Appendix: The relativistic share of the voltage of a tin–acid cell

1. Cell, conventions and model

The cell discharges by the reaction

M + MO₂ + 2 H₂SO₄ → 2 MSO₄ + 2 H₂O,   (1)

which passes two electrons through the external circuit. M = Sn gives the hypothetical tin–acid cell and M = Pb the lead–acid cell. The open-circuit voltage E is the potential of the MO₂ electrode minus that of the M electrode. The elementary charge e is positive, F is the Faraday constant, and Z is the charge number of the nucleus of M, which is treated as a point.

Relativity is switched on by a parameter λ that replaces the square of the fine-structure constant α by λα², at fixed electron mass, electron charge and ħ. For any quantity X, the relativistic shift δX is its value at λ = 1 minus its value at λ = 0. The symbol Δ denotes products minus reactants. Thus δE is the relativistic part of the voltage and δE/E is its share. Rest energies are omitted, and ζ stands for Zα.

One-electron equations are written in atomic units, in which the speed of light is 1/α. The Rydberg energy Ry is half a hartree, or 13.61 eV. A state with orbital and total angular momenta l and j carries the Dirac quantum number κ, with |κ| = j + 1/2. Its values are −1 for s₁/₂, +1 for p₁/₂ and −2 for p₃/₂.

The model has five premises.

P1. The cell is reversible and is held at fixed temperature, pressure and electrolyte composition. The three solids are pure phases, and the two leads are of the same metal.

P2. Relativistic terms are kept for the electrons of M and dropped for H, O and S. The chemical potentials of the species in the electrolyte do not depend on λ.

P3. The ions and the atom are built from a closed core M⁴⁺ by adding two s electrons and then two p electrons. The electron added to the ion of charge k, with k = 4, 3, 2, 1, changes the total energy by its eigenvalue εₖ in a central potential Vₖ(r) that does not depend on λ. The kth ionisation energy is therefore Iₖ = −εₖ. The potential tends to −Z/r at the nucleus and to −k/r at large r. In the free atom both p electrons occupy p₁/₂. The nonrelativistic eigenvalue defines an effective quantum number νₖ through

εₖ(λ = 0) = −k²/(2νₖ²).   (2)

P4. The relativistic terms act within an inner region in which ε − Vₖ is replaced by Z/r. This region reaches to large values of x = √(8Zr), and its phases and integrals are taken in the limit x → ∞. Outside it the motion is nonrelativistic and semiclassical, with local radial wave number q(r). At λ = 0, successive levels of given l differ by π in the phase integral Φ = ∫q dr over the classically allowed range. They are taken to form a Rydberg series with constant quantum defect, so that they also differ by one in ν:

Φ(ε) = πν(ε) + constant,  ν(ε) = k/√(−2ε).   (3)

P5. A metal site is M⁴⁺ in the dioxide and M²⁺ in the sulfate. In the metal it is M²⁺ plus two p electrons, each with a fixed weight f in p₁/₂ and 1 − f in p₃/₂. The energy of assembling each solid from these sites and its anions, at the nonrelativistic geometry, does not depend on λ.

The result has three forms. With U the electronic energy of a solid per formula unit at that geometry,

δE = [δU(M) + δU(MO₂) − 2 δU(MSO₄)]/(2e).   (4)

With H_sub the sublimation energy of the metal per atom, the ionic form is

δE = [δ(I₃ + I₄) − δ(I₁ + I₂) − δH_sub]/(2e).   (5)

To leading order in ζ, with aₖ = k²/νₖ³,

δE = (Zα)² [Ry/(2e)] [a₃ + a₄ − ½(1 + f)(a₁ + a₂)].   (6)

2. Route A: a thermochemical cycle and the phase of the Dirac wave

The voltage as a work balance

At fixed temperature and pressure, the electrical work of a reversible cell equals the decrease of its Gibbs energy. One mole of reaction (1) carries the charge 2F through the voltage E, so

E = −ΔG/(2F) = −Δg/(2e),   (7)

where ΔG is the molar reaction Gibbs energy and g denotes a Gibbs energy per formula unit. Written out,

Δg = 2g(MSO₄) + 2g(H₂O) − g(M) − g(MO₂) − 2g(H₂SO₄).

By P2 the water and the acid drop out of δ(Δg). For each solid, g is the sum of U and a remainder that contains the vibrational, electronic-thermal and pressure–volume terms. This route holds the geometry fixed and takes the remainder to be independent of λ, so that δg = δU. The shift of (7) is then (4).

The cycle

By Hess's law, reaction (1) may be divided into steps that pass through gaseous atoms and ions. Let L be the energy needed to separate one formula unit of a solid into its gaseous ions. The steps and their energies are:

(a) M(s) → M(g), with energy H_sub.
(b) M(g) → M²⁺ + 2e⁻, with energy I₁ + I₂.
(c) MO₂(s) → M⁴⁺ + 2 O²⁻, with energy L(MO₂).
(d) M⁴⁺ + 2e⁻ → M²⁺, with energy −(I₃ + I₄).
(e) 2 O²⁻ + 2 H₂SO₄ → 2 SO₄²⁻ + 2 H₂O, with energy Y.
(f) 2 M²⁺ + 2 SO₄²⁻ → 2 MSO₄(s), with energy −2L(MSO₄).

Every gaseous species and both electrons cancel in the sum, which is reaction (1). Its energy is

ΔU = H_sub + (I₁ + I₂) − (I₃ + I₄) + L(MO₂) − 2L(MSO₄) + Y.   (8)

Step (e) contains no M, so δY = 0 by P2. Since 2e δE = −δ(ΔU),

2e δE = δ(I₃ + I₄) − δ(I₁ + I₂) − δH_sub − δL(MO₂) + 2 δL(MSO₄).   (9)

By P5 both lattice terms vanish, and (9) becomes (5). A stronger binding of the s pair thus raises the voltage, because step (d) fills that pair. A stronger binding of the p pair in the metal lowers it, because steps (a) and (b) remove that pair.

The Dirac wave in the inner region

Let P and Q be r times the large and the small radial component. The radial Dirac equations are

dP/dr = −κP/r + [2/α + α(ε − V)]Q,
dQ/dr = κQ/r − α(ε − V)P.

Put ε − V = Z/r according to P4, multiply by r, and write θ for the operator r d/dr:

(θ + κ)P = (2r/α + ζ)Q,  (θ − κ)Q = −ζP.   (10)

Applying θ + κ to the second equation and inserting the first eliminates P:

(θ² − γ² + 2Zr)Q = 0,  γ = √(κ² − ζ²).   (11)

The condition ζ < 1 makes γ real for all three states. In the variable x one has θ = (x/2) d/dx and 2Zr = x²/4, so (11) is Bessel's equation of order m = 2γ. The solution regular at the nucleus is the Bessel function of the first kind, Jₘ. Choosing Q = −ζJₘ(x), the second of equations (10) gives

P = (x/2) dJₘ/dx − κJₘ(x).   (12)

For large x, Jₘ tends to √(2/(πx)) cos(x − mπ/2 − π/4). The second term of (12) is smaller than the first by a factor of order 1/x, and therefore

P → −√(x/(2π)) sin(x − πγ − π/4).   (13)

At λ = 0 the same expression holds with γ replaced by |κ|, and x does not depend on λ. Relativity therefore advances the phase of the wave that leaves the inner region by πσ, where

σ = |κ| − √(κ² − ζ²).   (14)

This quantity is positive and depends on κ through |κ|. It is the same for s₁/₂ and p₁/₂, and smaller for p₃/₂.

From the phase to the ionisation energies

A level is fixed by the total phase accumulated between the nucleus and the outer turning point. The outer motion does not depend on λ, so a given level keeps its total phase if Φ falls by πσ. By (3), ν then falls from νₖ to νₖ − σ. For σ < νₖ the binding energy rises by

Dₖ(|κ|) = k² Ry [1/(νₖ − σ)² − 1/νₖ²].   (15)

All four electrons of the free atom have |κ| = 1, so δIₖ = Dₖ(1).

The sublimation energy is the energy of the free atom minus that of a site in the metal. Measured from M²⁺, the shift of the atom is −D₁(1) − D₂(1). By P5 the shift of the metal site is −S, with

S = f [D₁(1) + D₂(1)] + (1 − f)[D₁(2) + D₂(2)].

Their difference is

δH_sub = −(1 − f)[D₁(1) + D₂(1) − D₁(2) − D₂(2)].   (16)

This is negative for f < 1, because the atom then has more weight than the metal in the more strongly shifted p₁/₂ level. Inserting (15) and (16) into (5) gives

δE = [D₃(1) + D₄(1) − S]/(2e).   (17)

To expand this result, use σ = ζ²/(2|κ|) + ζ⁴/(8|κ|³) + … and 1/(ν − σ)² − 1/ν² = 2σ/ν³ + 3σ²/ν⁴ + …, which give

Dₖ(|κ|) = (ζ² Ry aₖ/|κ|) [1 + ζ²(1/(4κ²) + 3/(4|κ|νₖ)) + …].   (18)

At order ζ², the s pair contributes ζ² Ry (a₃ + a₄). The p pair of the metal enters with the mean of 1/|κ|, which is f + (1 − f)/2 = (1 + f)/2, so that S = ½(1 + f) ζ² Ry (a₁ + a₂). Equation (17) then reduces to (6).

3. Route B: electrode equilibria and first-order perturbation theory

The voltage from the two electrodes

Let η₋ and η₊ be the electrochemical potentials of the electrons in the leads of the M and the MO₂ electrode. The electrode equilibria are

M + SO₄²⁻ ⇌ MSO₄ + 2e⁻,
MO₂ + 4 H⁺ + SO₄²⁻ + 2e⁻ ⇌ MSO₄ + 2 H₂O.

Let g denote the chemical potential per formula unit, or the electrochemical potential in the case of an ion, with the electrolyte as the zero of electric potential. Equating the two sides of each equilibrium gives

2η₋ = g(M) + g(SO₄²⁻) − g(MSO₄),
2η₊ = g(MSO₄) + 2g(H₂O) − g(MO₂) − 4g(H⁺) − g(SO₄²⁻).

The electron has charge −e and the leads are of the same metal, so eE = η₋ − η₊. By P2 the dissolved species and the water have no shift, and

2 δη₋ = δg(M) − δg(MSO₄),  2 δη₊ = δg(MSO₄) − δg(MO₂).   (19)

The response of a solid to λ

Write the Hamiltonian of a solid of N formula units as H = H₀ + λW to first order in λ. Its Gibbs energy is Ng = −(1/β) ln Tr exp(−βH), where β is the inverse thermal energy, H includes the pressure–volume term, and the trace includes the sum over volumes. By the cyclic property of the trace, the derivative of Tr exp(−βH) with respect to λ is −β Tr[W exp(−βH)], whether or not W commutes with H₀. Hence

dg/dλ = ⟨W⟩/N at λ = 0,   (20)

where the average is taken in the nonrelativistic solid.

This route replaces the thermal average by the expectation value in the electronic ground state at the nonrelativistic equilibrium geometry. By first-order perturbation theory, that expectation value per formula unit is δU. Thus δg = δU to first order, and subtracting the two equations (19) gives (4).

The effect of lattice relaxation follows from the same expansion. Let u be a normal coordinate of the solid, measured from the nonrelativistic equilibrium, with stiffness C > 0. If the expectation value of W per formula unit varies as W₀ + bu, the energy is

U(u, λ) = U₀ + ½Cu² + λ(W₀ + bu).

Its minimum lies at u = −λb/C and has the value

U₀ + λW₀ − λ²b²/(2C).   (21)

Since b is proportional to α², relaxation changes the energy at order α⁴. It makes no contribution to δE at order α².

Counting the sites

By P5 the assembly energies contribute nothing to δU, which therefore equals the shift of the metal site. Let W_c be the first-order shift of the core M⁴⁺. By P3 and the Hellmann–Feynman theorem, adding electron k changes the shift by wₖ = dεₖ/dλ, the expectation value of the one-electron relativistic operator in the nonrelativistic orbital. Let v₁ and v₂ be the values of w₁ and w₂ averaged over p₁/₂ and p₃/₂ with the weights f and 1 − f. Then

δU(MO₂) = W_c,
δU(MSO₄) = W_c + w₃ + w₄,
δU(M) = W_c + w₃ + w₄ + v₁ + v₂.

The core cancels at each electrode separately, and (19) becomes

2 δη₋ = v₁ + v₂,  2 δη₊ = w₃ + w₄,
2e δE = v₁ + v₂ − w₃ − w₄.   (22)

Now let w₁ and w₂ take their p₁/₂ values, as in the free atom. Then δ(I₁ + I₂) = −w₁ − w₂, δ(I₃ + I₄) = −w₃ − w₄ and δH_sub = w₁ + w₂ − v₁ − v₂. In the combination δ(I₃ + I₄) − δ(I₁ + I₂) − δH_sub the terms w₁ and w₂ cancel, and the right side of the last line of (22) remains. This proves (5) to first order.

The nonrelativistic orbital near the nucleus

In the inner region, the Schrödinger equation for P, here r times the radial function, reads

d²P/dr² + [2Z/r − l(l + 1)/r²]P = 0.

Its regular solution is

P = A √r Jₘ(x),  m = 2l + 1.   (23)

The constant A follows from normalisation. At large x the wave number is q = √(2Z/r) = x/(2r), and (23) takes the semiclassical form A(πq)^(−1/2) times a cosine of the phase. This form continues through the outer region. The norm is evaluated semiclassically, with the squared cosine replaced by 1/2 over the allowed range. Since q² contains the energy as 2ε, one has ∂q/∂ε = 1/q, and

1 = [A²/(2π)] ∫dr/q = [A²/(2π)] dΦ/dε.

By (3), dΦ/dε = πν³/k². Therefore

A² = 2k²/νₖ³ = 2aₖ.   (24)

The three Pauli terms

To order α², the one-electron relativistic operator is the sum of the mass–velocity, Darwin and spin–orbit terms,

−(α²/8)∇⁴ + (α²/8)∇²V + [α²/(2r)] (dV/dr) l·s.

It is diagonal in states of definite j, which are therefore the proper zeroth-order states of the p shell. The Schrödinger equation turns the expectation value of ∇⁴ into 4⟨(ε − V)²⟩. In the inner region the three expectation values are thus

−(α²Z²/2)⟨r⁻²⟩,  (πα²Z/2)|ψ(0)|²,  (α²Z/2)⟨r⁻³⟩⟨l·s⟩,

where ψ is the orbital. The factor ⟨l·s⟩ is −1 for p₁/₂ and 1/2 for p₃/₂, and an s state has no spin–orbit term.

The radial averages follow from the Weber–Schafheitlin integrals over x from 0 to ∞,

∫Jₘ² dx/x = 1/(2m) for m > 0,
∫Jₘ² dx/x³ = 1/[4m(m² − 1)] for m > 1.

With dr/r = 2 dx/x and 1/r = 8Z/x², they give

⟨r⁻²⟩ = A²/(2l + 1),
⟨r⁻³⟩ = ZA²/[l(l + 1)(2l + 1)] for l > 0.

For an s state, J₁(x) → x/2 at the origin, so P/r → A√(2Z) and |ψ(0)|² = ZA²/(2π). A p orbital vanishes there. In units of ζ²A² the contributions are:

state | mass–velocity | Darwin | spin–orbit | sum
s₁/₂ | −1/2 | 1/4 | 0 | −1/4
p₁/₂ | −1/6 | 0 | −1/12 | −1/4
p₃/₂ | −1/6 | 0 | 1/24 | −1/8

Each sum equals −1/(4|κ|). Using (24), and one hartree = 2 Ry,

wₖ = −ζ² Ry aₖ/|κ|.   (25)

It follows that w₃ + w₄ = −ζ² Ry (a₃ + a₄) and v₁ + v₂ = −½(1 + f) ζ² Ry (a₁ + a₂). Inserting these into (22) gives (6).

Measured against a reference electrode whose electrons have the electrochemical potential η_ref in a lead of the same metal, the two electrode potentials are (η_ref − η₋)/e and (η_ref − η₊)/e. Both δη₋ and δη₊ are negative, so relativity raises both potentials against a reference whose η_ref does not depend on λ. The voltage rises if the potential of the dioxide electrode rises further, which is the case when a₃ + a₄ > ½(1 + f)(a₁ + a₂).

4. Values for a model cell

The model tin cell has Z = 50, for which ζ² = 0.133. Its effective quantum numbers are assumed to be ν₁ = 1.5, ν₂ = 2.0, ν₃ = 2.1 and ν₄ = 2.4. The weight f = 1/3 is also assumed, and corresponds to equal population of the six p spin-orbitals in the metal. All energies and voltages in this section belong to the model defined by these parameters.

Equation (14) gives σ = 0.0689 for |κ| = 1 and σ = 0.0336 for |κ| = 2. The ionisation energies from (2), and their shifts from (15) in route A and from (25) in route B, are:

k | state | Iₖ at λ = 0 (eV) | δIₖ, route A (eV) | δIₖ, route B (eV)
1 | p₁/₂ | 6.05 | 0.597 | 0.537
2 | p₁/₂ | 13.6 | 0.989 | 0.906
3 | s₁/₂ | 27.8 | 1.92 | 1.76
4 | s₁/₂ | 37.8 | 2.27 | 2.10

The shift of the sublimation energy is −0.558 eV in route A and −0.481 eV in route B. Equation (5) then gives δE = 1.58 V and 1.45 V respectively. In route B this is the difference between a rise of 1.93 V at the dioxide electrode and a rise of 0.481 V at the metal electrode, both against a reference that does not depend on λ. The value from route A is larger by 9.1 percent, and by (18) the difference consists of the terms of order ζ⁴ and higher.

To isolate the dependence on nuclear charge, let Z take the value for lead, 82, with the same νₖ and f. Equation (6) multiplies δE by the square of the ratio of the nuclear charges, 2.69. Equation (17) multiplies it by 3.20, which corresponds to an effective power of Z equal to 2.35 between the two charges.

Equation (4) also covers a dioxide that is not fully ionic. Modify P5 so that its site has a fixed weight y of M⁴⁺ and 1 − y of M²⁺. Then δU(MO₂) exceeds δU(MSO₄) by y[D₃(1) + D₄(1)], while δU(M) lies below δU(MSO₄) by S, and

δE = [y(D₃(1) + D₄(1)) − S]/(2e).   (26)

At leading order this multiplies a₃ + a₄ in (6) by y. For the model tin cell, (26) changes sign at y = 0.245, so the dioxide must have given up more than this fraction of its s pair for relativity to raise the voltage.

The relativistic part of the voltage, δE, is plotted against Z at the fixed νₖ and f of the model cell, both from (26) and at order ζ², for the fully ionic dioxide (y = 1) and for an assumed y = 0.5. The leading term grows as Z², and the full result lies above it by a margin that for y = 1 widens from 9.1 percent at tin to 30 percent at lead. Lowering y to 0.5 reduces δE to about a third, because the gain from the s pair is halved while the loss S from the p pair of the metal stays the same.

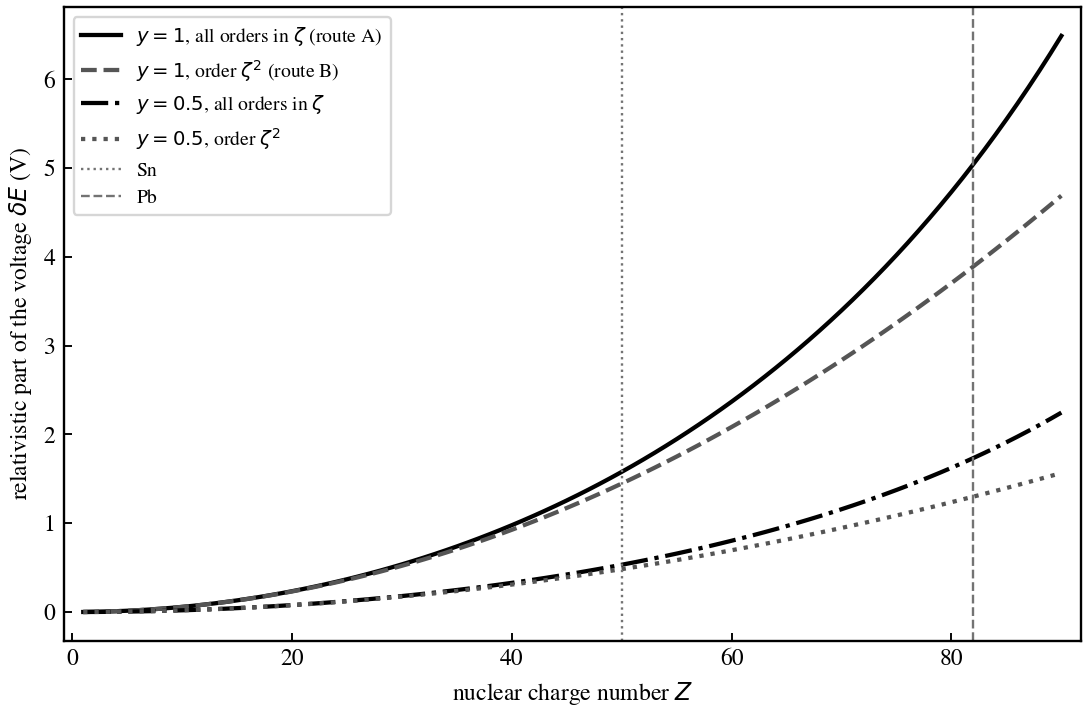

The share is δE/(E₀ + δE), where E₀ is the voltage at λ = 0. The terms of (8) that do not depend on λ enter E₀, so it is a separate parameter of the model. With an assumed E₀ = 0.5 V in every row, and an assumed y = 0.5 for the partly ionic case, the results are:

Z | y | δE at order ζ² (V) | δE from (26) (V) | share from (26) (percent)
50 | 1 | 1.45 | 1.58 | 76
50 | 0.5 | 0.483 | 0.533 | 52
82 | 1 | 3.89 | 5.05 | 91
82 | 0.5 | 1.30 | 1.73 | 78

5. What each route assumes

Common premises

Both routes obtain (4) from P1 and P2, together with a premise on the thermal terms that differs between them. Equation (4) therefore requires no assignment of charges to the ions. The ionic form (5) adds the part of P5 that concerns the two compounds; without it, the lattice terms of (9) remain.

The closed form (6) adds P3, P4 and the description of the metal in P5. The potentials Vₖ are held fixed, so each shift is the direct effect of the relativistic terms on the added electron. The nuclear charge enters through the inner region, and the ionic charge enters through the level spacing in (3). Proportionality of (6) to Z² between two elements requires that the bracket in (6) be the same for both.

Route A

Route A uses the overall work balance and needs no statement about the separate electrodes. It introduces the free atom and the gaseous ions as intermediate states, whose energies cancel in (8). It holds the geometry fixed and takes the remainder g − U of each solid to be independent of λ.

Because it works with finite differences, it uses P3 and P5 at λ = 1 as well as at λ = 0. It takes the quantum defect in (3) to be the same at νₖ − σ as at νₖ, and it needs ζ < 1 and σ < νₖ. It uses the phase of the Dirac wave and does not use its normalisation. Under these conditions (17) holds without expansion in ζ.

Route B

Route B assumes equilibrium at each electrode and so yields the two electrode shifts separately. It needs no gaseous anions, and the free atom appears in it for the purpose of rewriting (22) as (5). It assumes that g is differentiable at λ = 0, that the nonrelativistic structure is a stable minimum, and that the thermal average of W equals its ground-state value in that structure.

It needs P3 and P5 to first order in λ, and it needs (3) through the slope dΦ/dε at the nonrelativistic level. It uses the amplitude of the Schrödinger wave, normalised semiclassically, and does not use the Dirac phase. Its result is the term of order ζ².

By (21), that term is the same whether the lattices are held fixed or allowed to relax. The terms of order ζ⁴ and higher in (17) belong to the fixed geometry of route A, since relaxation enters at that same order.